\section*{The 1/9 limit of singly resonant frequency doubling}

\textbf{Statement.} An LBO ring cavity doubles light from 800 nm to 400 nm. Only the fundamental resonates, exactly on resonance; the harmonic leaves after each pass, and losses per round trip are small. Let $\gamma=\gamma_c+\gamma_l$ be the amplitude decay rate through input coupler and other losses, $g=\mu|\alpha|^2$ the rate due to conversion, and $V\ge1$ the pump amplitude noise at angular frequency $\Omega$. Noise is in units of shot noise, and all other inputs are vacuum. The harmonic amplitude noise is
\begin{equation}
S=1-\frac{8g\,[\,g-\gamma_c(V-1)\,]}{(\gamma+3g)^2+\Omega^2}. \label{S}
\end{equation}
It stays above $1/9$ (9.54 dB below shot noise) and tends to $1/9$ for $g\to\infty$ with the other quantities fixed.

\textbf{Wrong attempt.} \emph{This argument is false for $V>1$.} ``Each input port contributes noise 1, so
\begin{equation}
S_{\rm wrong}=1-\frac{8g^2}{(\gamma+3g)^2+\Omega^2} \label{W}
\end{equation}
for any pump. At $\Omega=0$ and $g=\gamma=\gamma_c$, this gives $1/2$.''

\textbf{Symptom.} Let the pump amplitude $A$ vary slowly. The steady state obeys $(\gamma+\mu\alpha^2)\alpha=\sqrt{2\gamma_c}\,A$, and the harmonic amplitude is $B=\sqrt\mu\,\alpha^2$, so
\begin{equation}
\left(\frac{dB}{dA}\right)^2=\frac{8g\gamma_c}{(\gamma+3g)^2}.
\end{equation}
At $g=\gamma=\gamma_c$ this is $1/2$. The excess pump noise alone then contributes $(V-1)/2$, which for $V>2$ exceeds the claimed total of $1/2$.

\textbf{Faulty line.} ``Each input port contributes noise 1.'' The coupler port carries $V$.

\textbf{Mended derivation.} With vacuum input $b_{\rm in}$ at the harmonic,
\begin{equation}
\begin{aligned}
\dot a&=-\gamma a-\mu a^\dagger a^2+\sqrt{2\gamma_c}\,a_c+\sqrt{2\gamma_l}\,a_l-2\sqrt\mu\,a^\dagger b_{\rm in},\\
b_{\rm out}&=b_{\rm in}+\sqrt\mu\,a^2.
\end{aligned}
\end{equation}
Linearise about real $\alpha>0$, with $X=\delta a+\delta a^\dagger$ and time dependence $e^{-i\Omega t}$. The conversion term contributes $-3gX$ to $\dot X$. With $D=\gamma+3g-i\Omega$,
\begin{equation}
X_{\rm out}=\left(1-\frac{4g}{D}\right)X_b+\frac{2\sqrt g}{D}\left(\sqrt{2\gamma_c}\,X_c+\sqrt{2\gamma_l}\,X_l\right).
\end{equation}
The inputs are uncorrelated, with noise $1$, $V$ and $1$ for $X_b$, $X_c$ and $X_l$:
\begin{equation}
S=\frac{(\gamma-g)^2+\Omega^2+8g(\gamma_cV+\gamma_l)}{(\gamma+3g)^2+\Omega^2},
\end{equation}
which is \eqref{S}. Subtracting the limit gives
\begin{equation}
S-\frac19=\frac{8}{9}\,\frac{\gamma^2+6g\gamma+\Omega^2+9g\gamma_c(V-1)}{(\gamma+3g)^2+\Omega^2}>0.
\end{equation}
The reflected mean field vanishes (impedance matching) at $\gamma_c=\gamma_l+g$. Without other losses this means $g=\gamma$, and \eqref{S} gives $S=V/2$ at $\Omega=0$: one half for a shot-noise-limited pump.

The plot below shows \eqref{S} against $g/\gamma$ at $\Omega=0$ without other losses ($\gamma_c=\gamma$), for pump noise $V=1$, 2 and 5 in units of shot noise. With excess pump noise the harmonic is first noisier than shot noise and is squeezed only at larger $g/\gamma$, but all three curves fall towards $1/9$.

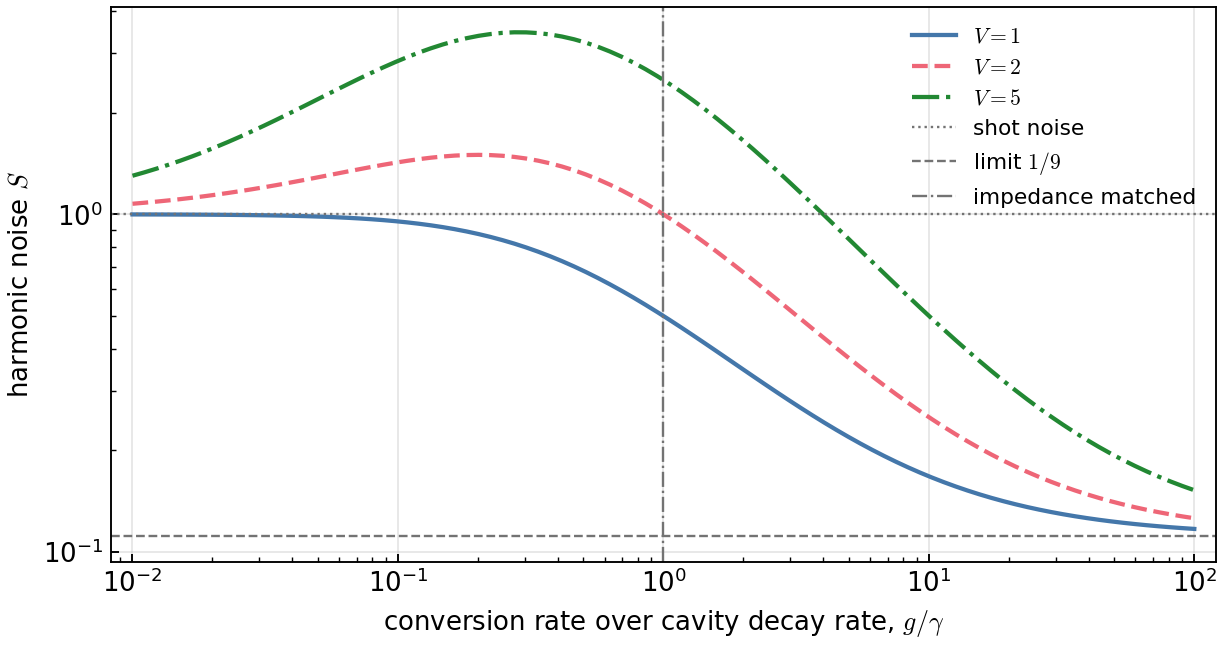

\textbf{Size of the error.} Assume a model cavity with coupler transmission 1\%, other round-trip loss 0.2\%, single-pass conversion 0.8\% and optical round-trip length $\ell=$ 0.5 m. Each power fraction $p$ per round trip gives an amplitude rate $pc/(2\ell)$, so the cavity is impedance matched, with $g/\gamma=$ 0.667. For an assumed pump noise $V=$ 5 at $\Omega/2\pi=$ 1 MHz:

\begin{center}
\begin{tabular}{lcc}
 & $S$ & relative to shot noise (dB)\\
Wrong, \eqref{W} & 0.705 & −1.52\\
Mended, \eqref{S} & 2.18 & 3.39
\end{tabular}
\end{center}

The wrong formula is too low by 4.90 dB and predicts squeezing where the model has excess noise. By \eqref{S}, squeezing requires $g>\gamma_c(V-1)$.